Carrier-density dependence of dopant diffusivity from charged pairs

A donor that moves by pairing with neutral, singly negative and doubly negative point defects has the diffusivity

D = D₀ + D₁ (n/nᵢ) + D₂ (n/nᵢ)²

Here n is the local electron density and nᵢ the intrinsic carrier density at the anneal temperature. The index counts the negative charges on the defect, and each Dⱼ is the contribution of its pair at n = nᵢ. For an acceptor that pairs with neutral and positive defects, p/nᵢ takes the place of n/nᵢ, where p is the hole density. D multiplies both the concentration gradient and the drift term of the dopant flux. The drift term gives a separate factor for a chemical profile, which section 6 derives.

1. Conventions and premises

Symbols. e is the positive elementary charge, k the Boltzmann constant, T the temperature and φ the electrostatic potential. Square brackets denote a number per volume. A is the unpaired donor ion on a lattice site, with charge +e. Xⱼ is the point defect with charge −je, for j = 0, 1, 2. Pⱼ is the pair formed from A and Xⱼ, so its charge is (1 − j)e. The electron density enters as the ratio

x = n/nᵢ

Premises.

(a) The crystal is isothermal, unstressed and uniform apart from its doping, and nᵢ is the same everywhere.

(b) All donors are ionised. An unpaired donor does not move; a pair Pⱼ moves with its own diffusivity dⱼ, which does not depend on position or doping.

(c) Ions, defects and pairs are dilute on their sites, so they obey ideal-solution statistics. Pairs hold a small fraction of the donors.

(d) Charge exchange and pairing are fast compared with diffusion over the length of the profile. Each reaction is therefore in local equilibrium.

(e) Electrons and holes obey Boltzmann statistics, and the Fermi level E_F is uniform.

(f) Neutral defects are in equilibrium with sources and sinks such as the surface. Section 5 relaxes this premise.

(g) Each pair species responds to the gradient of its own electrochemical potential, without coupling to the other fluxes.

X may be a vacancy or a self-interstitial. The derivation is written for one kind of defect, and section 5 adds the second.

2. From the potential to the electron density

Let Eᵢ be the position of the Fermi level at which n = nᵢ. It follows the electron's potential energy, so with a suitable zero of energy Eᵢ = −eφ. Boltzmann statistics then give

n = nᵢ exp[(E_F + eφ)/kT],  p = nᵢ exp[−(E_F + eφ)/kT]

The first relation can be written as

E_F + eφ = kT ln x   (1)

Since E_F and T are uniform, the gradient of (1) is

e∇φ/kT = ∇ln x   (2)

Equation (1) fixes the charge states of the defects. Equation (2) fixes the drift of charged pairs. Both effects thus depend on the same variable x.

3. How many defects and pairs there are

For a dilute species S with charge ze, the electrochemical potential is

μ(S) = μ°(S) + kT ln([S]/N) + zeφ   (3)

N is a fixed reference concentration. The term μ°(S) contains the free energy of one such species and the logarithm of its number of equivalent sites, orientations and spin states per reference site.

Charge states of the defect

The neutral defect takes up j electrons:

X₀ + j e⁻ ⇌ Xⱼ

The electrochemical potential of an electron is E_F, so equilibrium requires

μ(Xⱼ) = μ(X₀) + jE_F

Inserting (3) for both defects gives

μ°(Xⱼ) + kT ln([Xⱼ]/N) − jeφ = μ°(X₀) + kT ln([X₀]/N) + jE_F

Collecting the potential and the Fermi level on the right leaves j(E_F + eφ), which by (1) is jkT ln x. Hence

[Xⱼ] = κⱼ [X₀] xʲ,  κⱼ = exp{[μ°(X₀) − μ°(Xⱼ)]/kT}   (4)

with κ₀ = 1. One extra electron on the defect contributes one factor n/nᵢ.

The neutral defect

The number of defects is not conserved when sources and sinks are active. Measure μ(X₀) from the perfect crystal, with any added or removed atom exchanged with a lattice site at the sink. Minimum free energy then requires μ(X₀) = 0. A neutral species has no φ term, so

[X₀] = N exp[−μ°(X₀)/kT]

This concentration depends on temperature but not on x. Doping leaves the neutral population unchanged and adds charged defects to it. The total is [X₀](1 + κ₁x + κ₂x²).

Pairs

Pairing is the reaction

A + Xⱼ ⇌ Pⱼ

and its equilibrium condition is μ(Pⱼ) = μ(A) + μ(Xⱼ). The charges on the two sides are equal, so the φ terms cancel. Equation (3) gives the mass-action law

[Pⱼ] = Kⱼ [A][Xⱼ],  Kⱼ = (1/N) exp{[μ°(A) + μ°(Xⱼ) − μ°(Pⱼ)]/kT}

With (4) this becomes

[Pⱼ] = Kⱼ κⱼ [X₀] [A] xʲ   (5)

The Coulomb attraction between A and a negative defect is part of μ°(Pⱼ), and so of Kⱼ. It changes the size of the coefficient and leaves the power of x unchanged.

The same result follows if a pair changes its charge by direct exchange with the electrons. The reaction P₀ + j e⁻ ⇌ Pⱼ requires μ(Pⱼ) = μ(P₀) + jE_F, which is a combination of the equilibrium conditions already used. The route by which a charged pair forms therefore does not affect (5).

4. The flux and the diffusivity

By premises (b), (c) and (g), the flux of one pair species is

Jⱼ = −(dⱼ[Pⱼ]/kT) ∇μ(Pⱼ)

Equation (3), with charge (1 − j)e, turns this into diffusion plus drift:

Jⱼ = −dⱼ { ∇[Pⱼ] + (1 − j)[Pⱼ] e∇φ/kT }   (6)

Take the diffusion term first. In (5) the factors Kⱼ, κⱼ and [X₀] are uniform, so the product rule gives

∇[Pⱼ] = [Pⱼ] { ∇ln[A] + j∇ln x }

For the drift term, use (2):

(1 − j)[Pⱼ] e∇φ/kT = [Pⱼ] (1 − j)∇ln x

In the sum, j∇ln x and (1 − j)∇ln x combine to ∇ln x. The charge number has dropped out of the driving force:

Jⱼ = −dⱼ[Pⱼ] { ∇ln[A] + ∇ln x }

The chemical potentials show why. A pair Pⱼ is made of one donor ion, one neutral defect and j electrons, so μ(Pⱼ) = μ(A) + μ(X₀) + jE_F. The last two terms are uniform, so every pair has the gradient of μ(A), whatever its charge. A neutral pair has no electrostatic drift, but its concentration gradient contains the missing ∇ln x. A negative pair drifts the opposite way to a positive one, and its steeper concentration gradient makes up the difference.

Substituting (5) for [Pⱼ] gives

Jⱼ = −dⱼKⱼκⱼ[X₀] xʲ { ∇[A] + [A]∇ln x }

Define the coefficient

Dⱼ = dⱼ Kⱼ κⱼ [X₀]   (7)

It is independent of x. Since the unpaired donors do not move, the donor flux is the sum of the pair fluxes:

J = J₀ + J₁ + J₂ = −D(x) { ∇[A] + [A]∇ln x }   (8)

D(x) = D₀ + D₁x + D₂x²   (9)

Equation (9) is the stated result. At x = 1 it gives the intrinsic diffusivity Dᵢ = D₀ + D₁ + D₂.

From pairs to total donors

Donors are conserved, so

∂([A] + [P₀] + [P₁] + [P₂])/∂t = −∇·J

Equations (5) and (7) give the number of pairs per unpaired donor:

f = ([P₀] + [P₁] + [P₂])/[A] = D₀/d₀ + D₁x/d₁ + D₂x²/d₂   (10)

The total donor concentration is (1 + f)[A]. In a region of uniform x, its diffusivity is D/(1 + f). Premise (c) means f ≪ 1, and the total can then be replaced by [A].

5. Defects out of equilibrium, and two kinds of defect

During a transient, the neutral defects may depart from their equilibrium concentration while charge exchange and pairing remain in local equilibrium. Let S be the ratio of [X₀] to its equilibrium value. Equation (5) then gains a factor S, and its gradient gains a term ∇ln S. Repeating the steps of section 4 gives

J = −S D(x) { ∇[A] + [A]∇ln x + [A]∇ln S }   (11)

D(x) still contains the equilibrium coefficients. A uniform S multiplies all three terms of (9) by the same factor and leaves their ratios unchanged. A gradient of S drives a donor flux even where [A] and x are uniform.

If vacancies and self-interstitials both form pairs, each kind contributes a flux of the form (11) with its own S and its own coefficients. When both have S = 1, the fluxes add to (8). Each coefficient in (9) is then the sum of a vacancy part and an interstitial part. The dependence of D on x therefore identifies the charge of the defects, not their kind.

6. Tracer diffusivity and chemical diffusivity

Equation (8) contains a concentration gradient and a drift term. Two arrangements give them different weight.

Tracer in a uniform background

Let labelled donors replace unlabelled ones one for one, with the same pairing constants and pair diffusivities. The total donor concentration is uniform, and so is x. Equation (8) applied to the labelled concentration [A*] reduces to

J* = −D(x)∇[A*]

D(x) is therefore the tracer diffusivity at electron density n = xnᵢ.

A chemical profile

If the donor concentration itself varies, x varies with it. Assume local charge neutrality between ionised donors, electrons and holes, with the charge of defects and pairs left out. Then n − p = [A]. Since np = nᵢ²,

[A] = nᵢ(x − 1/x)   (12)

The drift term can now be expressed through ∇[A], and (8) becomes

J = −h D(x) ∇[A],  h = 1 + d ln x/d ln[A]

From (12), d[A]/dx = nᵢ(1 + 1/x²). This gives

h = 1 + (x − 1/x)/(x + 1/x) = 2x²/(x² + 1)   (13)

Squaring (12) shows that nᵢ(x + 1/x) = √([A]² + 4nᵢ²). The same factor is therefore

h = 1 + [A]/√([A]² + 4nᵢ²)

It rises from 1 at vanishing doping towards 2 when [A] ≫ nᵢ. The factor h comes from the field, whereas the polynomial D comes from the number of pairs. A diffusivity taken from the slope of a chemical profile is hD, and it must be divided by h before it is compared with (9).

For D₂ > 0 and x → ∞, equations (9), (12) and (13) give hD → 2D₂([A]/nᵢ)². In this limit the chemical diffusivity grows as the square of the donor concentration.

7. Reading the polynomial

The share of the flux carried by pair Pⱼ is

wⱼ = Dⱼxʲ/D(x),  w₀ + w₁ + w₂ = 1

Differentiating (9) gives the local power of the dependence on electron density:

m = d ln D/d ln x = (D₁x + 2D₂x²)/D = w₁ + 2w₂   (14)

So m is the mean number of defect electrons per migrating pair, weighted by flux. It lies between 0 and 2.

The coefficients can be found from tracer diffusivities at several electron densities. Subtracting Dᵢ from (9) and dividing by x − 1, for x ≠ 1, gives

(D − Dᵢ)/(x − 1) = D₁ + D₂(x + 1)   (15)

Plotted against x + 1, the left side is a straight line with slope D₂ and intercept D₁. The remaining coefficient is D₀ = Dᵢ − D₁ − D₂.

8. Acceptors and positive defects

Let B be an acceptor ion with charge −e, and let the defect now have charge +je. Write y = p/nᵢ = 1/x. Forming the positive defect from the neutral one releases j electrons, so its equilibrium condition contains −jE_F. The steps that led to (4) give a defect concentration proportional to yʲ. The pair has charge (j − 1)e, and its concentration is proportional to [B]yʲ.

The gradient of the pair concentration contributes ∇ln[B] + j∇ln y. Equation (2) now reads e∇φ/kT = −∇ln y, so the drift term contributes −(j − 1)∇ln y. Their sum is ∇ln[B] + ∇ln y, and the acceptor flux is

J = −D(y) { ∇[B] + [B]∇ln y },  D(y) = D₀ + D₁(p/nᵢ) + D₂(p/nᵢ)²

The coefficients belong to the acceptor and to the positive defects. They are not those of the donor.

The sign of j was not used in deriving (5) or in the cancellation of section 4. A donor that also pairs with a singly positive defect therefore gains a term proportional to nᵢ/n. Equation (9) holds for donors under the premise that such pairs are absent.

9. Illustration: heavy donor doping at 900 °C

The setting is phosphorus in silicon at 900 °C, with n/nᵢ = 20. It is represented here by a model donor-doped semiconductor that obeys the premises above. The following parameters are assumed, so the results belong to the model and are not data for phosphorus in silicon:

D₀ = 7 × 10⁻¹⁶ cm²/s
D₁ = 3 × 10⁻¹⁷ cm²/s
D₂ = 8 × 10⁻¹⁸ cm²/s
nᵢ = 4 × 10¹⁸ cm⁻³
dⱼ = 10⁻¹⁰ cm²/s for all three pairs

Contributions to D

neutral defect: D₀ = 7.00 × 10⁻¹⁶ cm²/s, or 15.6 % of the flux
singly negative defect: D₁x = 6.00 × 10⁻¹⁶ cm²/s, or 13.3 %
doubly negative defect: D₂x² = 3.20 × 10⁻¹⁵ cm²/s, or 71.1 %

Their sum is the tracer diffusivity:

D = 4.50 × 10⁻¹⁵ cm²/s

The intrinsic value is Dᵢ = 7.38 × 10⁻¹⁶ cm²/s, so the doping raises the diffusivity by a factor of 6.10. The doubly negative defect has the smallest coefficient of the three and carries the largest share of the flux, because its coefficient is multiplied by x². Its term overtakes the neutral one at x = √(D₀/D₂) = 9.35. The local power from (14) is m = 1.56.

The plot below shows D and its three terms against n/nᵢ on logarithmic axes, with D₀ = 7 × 10⁻¹⁶ cm²/s, D₁ = 3 × 10⁻¹⁷ cm²/s and D₂ = 8 × 10⁻¹⁸ cm²/s held fixed. D stays close to the neutral term near x = 1 and steepens towards the doubly negative term beyond the crossing at x = 9.35. The singly negative term is never the largest of the three.

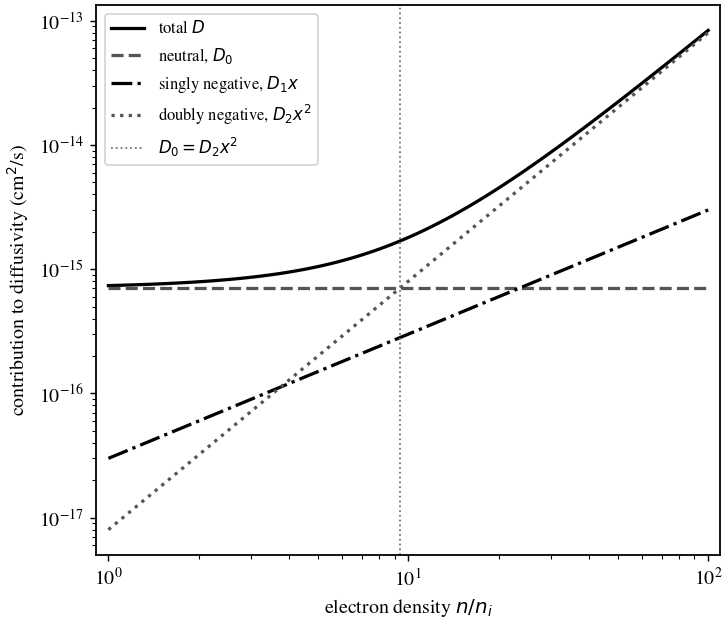

Field and doping

By (12), the donor concentration is [A] = 7.98 × 10¹⁹ cm⁻³. By (1), the potential there is higher than in an intrinsic region by (kT/e) ln x = 0.303 V. Equation (13) gives h = 1.995, so the chemical diffusivity is hD = 8.98 × 10⁻¹⁵ cm²/s.

Check on the pair fraction

With equal dⱼ, equation (10) reduces to f = D/dⱼ = 4.50 × 10⁻⁵. The relative difference between D and D/(1 + f) is below this value, so the assumed parameters agree with premise (c).

Spreading during an anneal

For a thin layer of labelled donors in a wide, uniformly doped region, Fick's law gives a Gaussian with variance 2Dt. After 1800 s its standard deviation is √(2Dt) = 40.2 nm. In intrinsic material of the same model it is √(2Dᵢt) = 16.3 nm.